**Claim:** "If two explanations give the same skyrmion number for a map, only a wider map can tell them apart."

The case here is a polar meron in a ferroelectric film: the polarization points along the film normal at the core and turns once around it in the plane farther out. Its skyrmion number $Q$ is the signed area swept by the polarization direction, in units of the full sphere. A complete up-core meron has $Q=1/2$, but a circular map of radius 4.55 nm gives 0.45. Either the map cuts off a wide core, or the core is narrower and the surroundings tilt slightly out of the plane. Both are drawn below for prescribed Gaussian cores, with the narrower core length chosen so that the two agree at this radius.

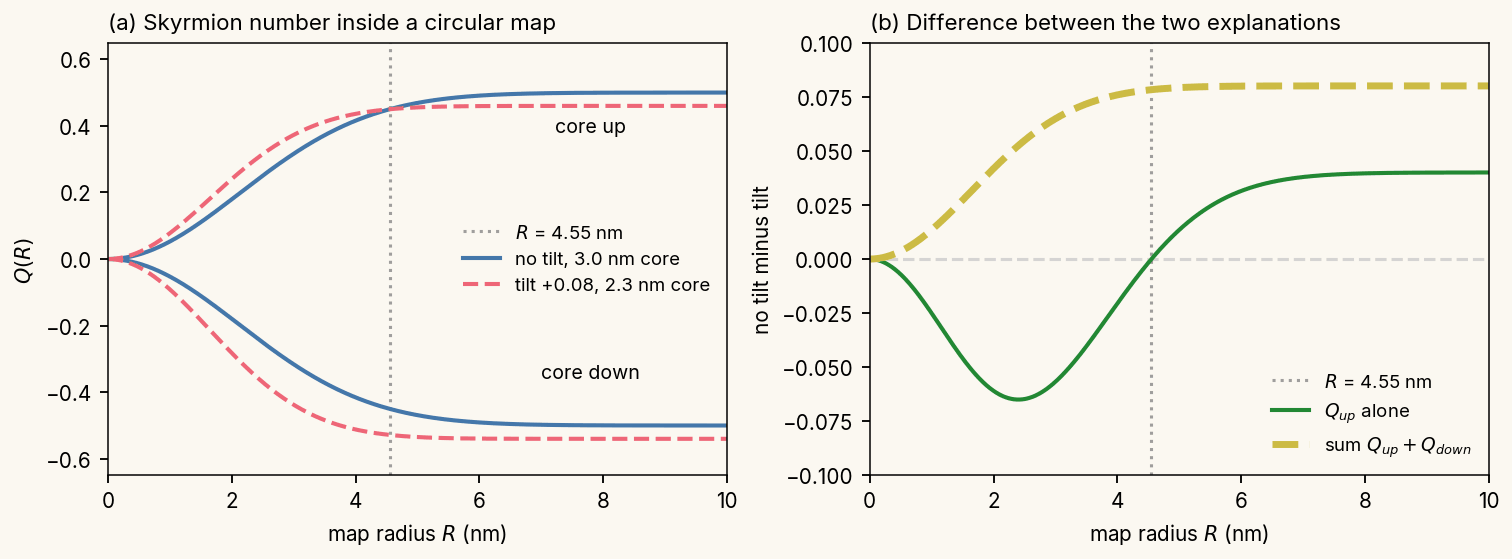

**What limits the claim:** follow the dotted line in panel (b). The green curve, for an up core alone, passes through zero there, while the yellow curve is already almost at its plateau. The yellow curve needs a second core, pointing down, but no wider map.

The reason lies at the rim. For one in-plane turn in the positive sense,

$$Q(R)=\tfrac12\,[\,p-n_z(R)\,],$$

where $p=\pm1$ is the core direction and $n_z(R)$ is the normal component of the unit polarization vector at radius $R$. For the up core, both explanations have $n_z=0.1$ at the dotted line, so both give 0.45. Reversing the core separates them. A cut-off tail reverses with its core, but a tilt imposed by the surroundings does not. Without tilt, the up and down values therefore cancel at every radius, provided that the two cores have the same profile.

**The measurement**

1. Choose an up core and a down core in the same film, under the same bias and with the same in-plane winding.
2. Centre a circle of radius 4.55 nm on each, and keep the same film normal for both maps.
3. Add the two skyrmion numbers. Truncation alone predicts zero; the tilted case predicts about $-0.08$. By the formula above, the sum is minus the mean of the two rim values of $n_z$, and the upward tilt makes that mean positive. Panel (b) subtracts the tilted case, so its yellow curve lies above zero.

To separate these predictions by three standard deviations, the sum needs an uncertainty of about $0.08/3\approx0.027$. With equal, independent errors, each map may then contribute about $0.027/\sqrt2\approx0.019$.

Compare this with widening the up-core map alone. The green curve has levelled off by 8 nm, where the map area is $(8/4.55)^2\approx3.1$ times as large. Yet its plateau is only half as high as the yellow one. Two small maps cover less area and give twice the separation, although adding their errors takes back part of that gain.

**Could unequal cores imitate a tilt?** They could spoil the cancellation, so look at the down-core value by itself. In panel (a), find where the lower salmon curve meets the dotted line, and compare that height with the plateau of the lower blue curve. The salmon curve is already beyond it. An untilted down core whose $n_z$ rises steadily from $-1$ to zero cannot do this, whatever its width: its $Q$ approaches $-1/2$ from above and never passes it. A down-core value clearly beyond that limit thus rules out simple truncation, even if the two cores differ in size.

**Is there a test in the up-core map already recorded?** Shrink the circle instead of widening it. The green curve has a trough inside the dotted line; read its depth and set it against the plateau on the right. The smaller circle separates these two models better than the widest map drawn. But this signal comes largely from their different core lengths, so it relies on the assumed Gaussian shape. An untilted core of another shape could follow the upper salmon curve throughout the small map and let its tail fall to zero outside. Use the trough to choose a radius for testing these particular profiles, and the reversed core to test for the tilt itself.